\section*{Radial defect density and the uniform Murphy yield law: problems with solutions}

\textbf{Conventions for all problems.} A wafer is a disk of radius $R$, and $r$ is the distance from its centre. Killer defects form a Poisson process with density (mean number per unit area)
\begin{equation}
D(r)=D_0\left(1+b\,\frac{r^2}{R^2}\right),\qquad D_0>0,\quad b\ge -1 .
\label{profile}
\end{equation}
The condition on $b$ keeps $D(r)$ non-negative on the whole disk. A die is a square of side $s$ and area $A=s^2$, and it is good when it holds no killer defect. Dies that cross the wafer edge are not counted. The dimensionless number $\lambda=AD_0$ is the mean defect count that a die would have at the uniform density $D_0$. The small-die limit means $s/R\to0$ at fixed $\lambda$ and $b$.

\subsection*{Problem 1. Yield of one die (5 marks)}

A die lies wholly on the wafer, with its centre at distance $r_0$ from the wafer centre.

(a) Find its mean defect count $m$.

(b) Find its probability of being good, and the small-die limit of this probability.

\textbf{Solution.} (a) For a Poisson process, the count in a region has a Poisson distribution whose mean is the integral of the density over the region. Put the axes parallel to the die edges and let the die centre be $(x_0,y_0)$, with $x_0^2+y_0^2=r_0^2$. A point of the die is $(x_0+\xi,\,y_0+\eta)$, where $\xi$ and $\eta$ run from $-s/2$ to $s/2$. Its squared distance from the wafer centre is
\begin{equation}
r^2=r_0^2+2x_0\xi+2y_0\eta+\xi^2+\eta^2 .
\end{equation}
The linear terms integrate to zero by symmetry. The averages of $\xi^2$ and of $\eta^2$ over the die are $s^2/12$ each, so the die average of $r^2$ is $r_0^2+s^2/6$. Therefore
\begin{equation}
m=\lambda\left(1+b\,\frac{r_0^2}{R^2}+\frac{b\,s^2}{6R^2}\right).
\label{mean}
\end{equation}

(b) A Poisson count of mean $m$ is zero with probability $e^{-m}$. With $u_0=r_0^2/R^2$ this probability is
\begin{equation}
e^{-m}=e^{-\lambda(1+bu_0)}\;e^{-\lambda b s^2/(6R^2)} .
\label{dieyield}
\end{equation}
The second factor does not depend on the position of the die, and it tends to 1 in the small-die limit. What remains is the local yield
\begin{equation}
y(u)=e^{-\lambda(1+bu)},\qquad u=\frac{r^2}{R^2}.
\label{local}
\end{equation}

\subsection*{Problem 2. Distribution of the density over the wafer (6 marks)}

A point is chosen at random, with equal probability for equal wafer areas.

(a) Find the distribution of $U=r^2/R^2$ and of the density $D$ at this point, for $b\neq0$.

(b) Find the mean and the variance of $D$.

(c) Let a density be any continuous, strictly increasing function $g(U)$ that runs from $D_0$ at the centre to $D_0(1+b)$ at the edge, with $b>0$. Show that $D$ is uniformly distributed between these values if and only if $g$ is the quadratic profile (\ref{profile}).

\textbf{Solution.} (a) The event $U\le u$ means that the point lies within the radius $R\sqrt u$. Its probability is a ratio of areas:
\begin{equation}
P(U\le u)=\frac{\pi R^2u}{\pi R^2}=u,\qquad 0\le u\le1 .
\label{uniform}
\end{equation}
So $U$ is uniform on $[0,1]$. Since $D=D_0(1+bU)$ is linear in $U$, the density $D$ is uniform between $D_0$ and $D_0(1+b)$, with probability density $1/(D_0|b|)$. For $b>0$ the value $D_0$ is the lower end of the interval, and for $b<0$ it is the upper end.

(b) A uniform variable on $[0,1]$ has mean $1/2$ and variance $1/12$. Hence
\begin{equation}
\bar D=D_0\left(1+\frac b2\right),\qquad
\mathrm{Var}(D)=\frac{D_0^2b^2}{12}.
\label{moments}
\end{equation}

(c) Because $g$ is strictly increasing and continuous, it has an inverse, and (\ref{uniform}) gives
\begin{equation}
P(D\le d)=P\left(U\le g^{-1}(d)\right)=g^{-1}(d).
\end{equation}
A uniform distribution on the stated interval requires $g^{-1}(d)=(d-D_0)/(D_0b)$. Solving $d=g(u)$ gives $g(u)=D_0(1+bu)$, which is (\ref{profile}). Part (a) supplies the converse.

\subsection*{Problem 3. Wafer-average yield (7 marks)}

The wafer is covered by a square grid of dies, of which $n$ lie wholly on the disk.

(a) Show that in the small-die limit the mean yield of these dies becomes the area average of $y$.

(b) Evaluate this average for $b\ne0$, and check its limit $b\to0$.

\textbf{Solution.} (a) Two points of one die are at most $\sqrt2\,s$ apart. Every grid cell that contains a point with $r<R-\sqrt2\,s$ therefore lies wholly on the disk. The area of the counted dies is thus bounded by
\begin{equation}
\pi\left(R-\sqrt2\,s\right)^2\le nA\le\pi R^2 ,
\end{equation}
and $nA/(\pi R^2)\to1$. The mean yield of the counted dies can be written as
\begin{equation}
\frac1n\sum_{i=1}^n e^{-m_i}=\frac{1}{nA}\sum_{i=1}^n e^{-m_i}A .
\end{equation}
By (\ref{dieyield}), each term tends to the local yield at the die centre. The local yield is a continuous function of position measured in units of $R$, so the right-hand side is a Riemann sum. Its limit is
\begin{equation}
Y=\frac{1}{\pi R^2}\int_0^R y\left(\frac{r^2}{R^2}\right)2\pi r\,dr .
\label{average}
\end{equation}

(b) Substitute $u=r^2/R^2$, so that $du=2r\,dr/R^2$. The ring area $2\pi r\,dr$ becomes $\pi R^2\,du$, which expresses the uniform distribution of $U$. Then
\begin{equation}
Y=\int_0^1e^{-\lambda(1+bu)}\,du
=e^{-\lambda}\left[-\frac{e^{-\lambda bu}}{\lambda b}\right]_0^1 ,
\end{equation}
and with $\lambda=AD_0$
\begin{equation}
Y=e^{-AD_0}\,\frac{1-e^{-AD_0b}}{AD_0b}.
\label{result}
\end{equation}
As $b\to0$, the fraction tends to 1 and $Y\to e^{-AD_0}$, the Poisson yield at uniform density $D_0$.

\subsection*{Problem 4. Connection with Murphy's uniform law (7 marks)}

Murphy's approach averages the Poisson yield $e^{-AD}$ over a distribution of densities. For a density uniform on $[0,2\bar D]$, call the result $Y_{\mathrm M}(A\bar D)$.

(a) Derive $Y_{\mathrm M}$.

(b) Express (\ref{result}) through $Y_{\mathrm M}$ for $b>0$, and find the value of $b$ at which the radial profile gives $Y_{\mathrm M}(A\bar D)$ itself.

(c) Show that for $b\neq0$ the yield (\ref{result}) exceeds the Poisson yield at the mean density.

\textbf{Solution.} (a) The probability density is $1/(2\bar D)$, so
\begin{equation}
Y_{\mathrm M}(A\bar D)=\frac1{2\bar D}\int_0^{2\bar D}e^{-AD}\,dD
=\frac{1-e^{-2A\bar D}}{2A\bar D}.
\label{murphy}
\end{equation}

(b) For $b>0$, split the profile into the constant part $D_0$ and the added part $D_0bU$. The added part is uniform on $[0,D_0b]$ and has mean $D_0b/2$. Comparison of (\ref{result}) with (\ref{murphy}) gives
\begin{equation}
Y=e^{-AD_0}\;Y_{\mathrm M}\left(\frac{AD_0b}{2}\right).
\label{factors}
\end{equation}
The radial profile thus gives Murphy's average for a uniform distribution that starts at $D_0$. The form (\ref{murphy}), in which the distribution starts at zero, needs a profile that vanishes somewhere on the disk. This happens at $b=-1$, where the density falls from $D_0$ at the centre to zero at the edge. Then $\bar D=D_0/2$, and (\ref{result}) becomes
\begin{equation}
Y=e^{-AD_0}\,\frac{e^{AD_0}-1}{AD_0}=\frac{1-e^{-AD_0}}{AD_0}=Y_{\mathrm M}(A\bar D).
\end{equation}

(c) Let $\delta=\lambda b/2$. By (\ref{moments}), $A\bar D=\lambda+\delta$. Taking a factor $e^{-\delta}$ out of $1-e^{-2\delta}$ gives
\begin{equation}
Y=e^{-\lambda}\,\frac{1-e^{-2\delta}}{2\delta}
=e^{-A\bar D}\,\frac{\sinh\delta}{\delta}.
\label{sinhform}
\end{equation}
The series $\sinh\delta/\delta=1+\delta^2/6+\delta^4/120+\dots$ has positive coefficients and even powers. It exceeds 1 for $\delta\neq0$ of either sign, so $Y>e^{-A\bar D}$.

The yields of the radial profiles pull away from the Poisson line as the mean defect count grows, least for $b=1$ and most for Murphy's case $b=-1$. The curves show (\ref{sinhform}) against $A\bar D$, each at a fixed $b$, together with the Poisson yield $e^{-A\bar D}$.

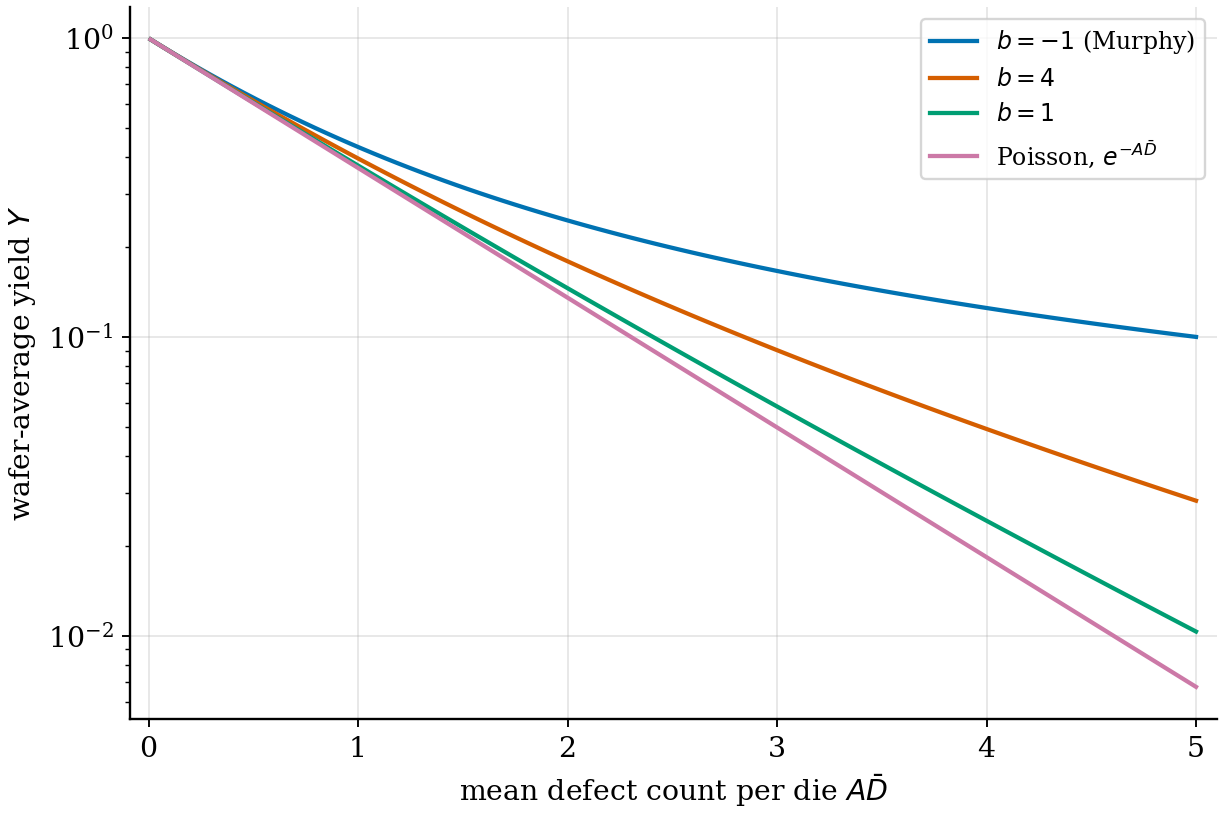

\subsection*{Problem 5. Two zones of equal area (6 marks)}

The circle $r=R/\sqrt2$ divides the wafer into an inner and an outer zone.

(a) Find the zone yields $Y_{\mathrm{in}}$ and $Y_{\mathrm{out}}$ in the small-die limit.

(b) Recover $\lambda$ and $b$ from the two zone yields, for $b\neq0$.

\textbf{Solution.} (a) The dividing circle is $u=1/2$, so each zone holds half of the area. The average over a zone is twice the integral of $y$ over its range of $u$:
\begin{equation}
Y_{\mathrm{in}}=2\int_0^{1/2}e^{-\lambda(1+bu)}\,du
=2e^{-\lambda}\,\frac{1-e^{-\lambda b/2}}{\lambda b}.
\label{inner}
\end{equation}
In the outer zone, put $u=v+1/2$ with $0\le v\le1/2$. The integrand gains the constant factor $e^{-\lambda b/2}$, and
\begin{equation}
Y_{\mathrm{out}}=e^{-\lambda b/2}\,Y_{\mathrm{in}} .
\label{outer}
\end{equation}
The mean of the two zone yields is
\begin{equation}
\frac{Y_{\mathrm{in}}+Y_{\mathrm{out}}}{2}
=e^{-\lambda}\,\frac{\left(1-e^{-\lambda b/2}\right)\left(1+e^{-\lambda b/2}\right)}{\lambda b}=Y ,
\end{equation}
in agreement with (\ref{result}).

(b) Let $q=Y_{\mathrm{out}}/Y_{\mathrm{in}}$. Equation (\ref{outer}) gives $\lambda b=-2\ln q$. Inserting this in (\ref{inner}) and solving for $\lambda$ gives
\begin{equation}
\lambda=\ln\left(\frac{1-q}{-Y_{\mathrm{in}}\ln q}\right),\qquad
b=\frac{-2\ln q}{\lambda}.
\label{inverse}
\end{equation}

\subsection*{Problem 6. Application to a SiC wafer (9 marks)}

A SiC wafer of diameter 150 mm is described by the profile (\ref{profile}) with $AD_0=0.5$ and $b=1$. The die side is assumed to be 5 mm.

(a) Find the density and the local yield at the centre, on the circle $r=R/\sqrt2$ and at the edge.

(b) Find the wafer-average yield in the small-die limit. Compare it with the Poisson yields at the mean density and at the centre density.

(c) Find the zone yields and check them with (\ref{inverse}).

(d) By what fraction does the finite die size lower the yield of a die below the local yield at its centre?

\textbf{Solution.} (a) The radius is $R=75$ mm and the die area is $A=0.250$ cm$^2$. The centre density is then $D_0=\lambda/A=2$ cm$^{-2}$. This density rests on the assumed die side, whereas the local yields follow from $\lambda$ and $b$ alone. Equations (\ref{profile}) and (\ref{local}) give:

\begin{center}
\begin{tabular}{lccc}
\hline
Position & $r$ (mm) & $D$ (cm$^{-2}$) & Local yield \\
\hline
Centre, $u=0$ & 0 & 2 & 0.6065 \\
Dividing circle, $u=1/2$ & 53.0 & 3 & 0.4724 \\
Edge, $u=1$ & 75 & 4 & 0.3679 \\
\hline
\end{tabular}
\end{center}

By (\ref{moments}), the density on the dividing circle equals the wafer mean $\bar D$.

(b) Equation (\ref{result}) gives
\begin{equation}
Y=e^{-0.5}\,\frac{1-e^{-0.500}}{0.500}=0.4773.
\end{equation}
The Poisson yield at the mean density is $e^{-A\bar D}=0.4724$. It lies below $Y$ by 1.0 percent of $Y$, and the sign agrees with Problem 4(c). The Poisson yield at the centre density is $e^{-AD_0}=0.6065$. It lies above $Y$ by 27.1 percent of $Y$, because it leaves out the rise of the density towards the edge.

(c) Equations (\ref{inner}) and (\ref{outer}) give
\begin{equation}
Y_{\mathrm{in}}=0.5367,\qquad Y_{\mathrm{out}}=0.4179.
\end{equation}
Their mean is 0.4773, equal to the wafer-average yield. With the unrounded zone yields, (\ref{inverse}) returns $\lambda=0.500$ and $b=1.00$, the values given for the wafer.

(d) By (\ref{dieyield}), the fraction is the same for every die on the wafer:
\begin{equation}
1-e^{-\lambda b s^2/(6R^2)} .
\end{equation}
For the assumed die side it is 0.037 percent.

\textbf{Final result.} For $AD_0=0.5$ and $b=1$, the model wafer has the average yield $Y=0.4773$ in the small-die limit.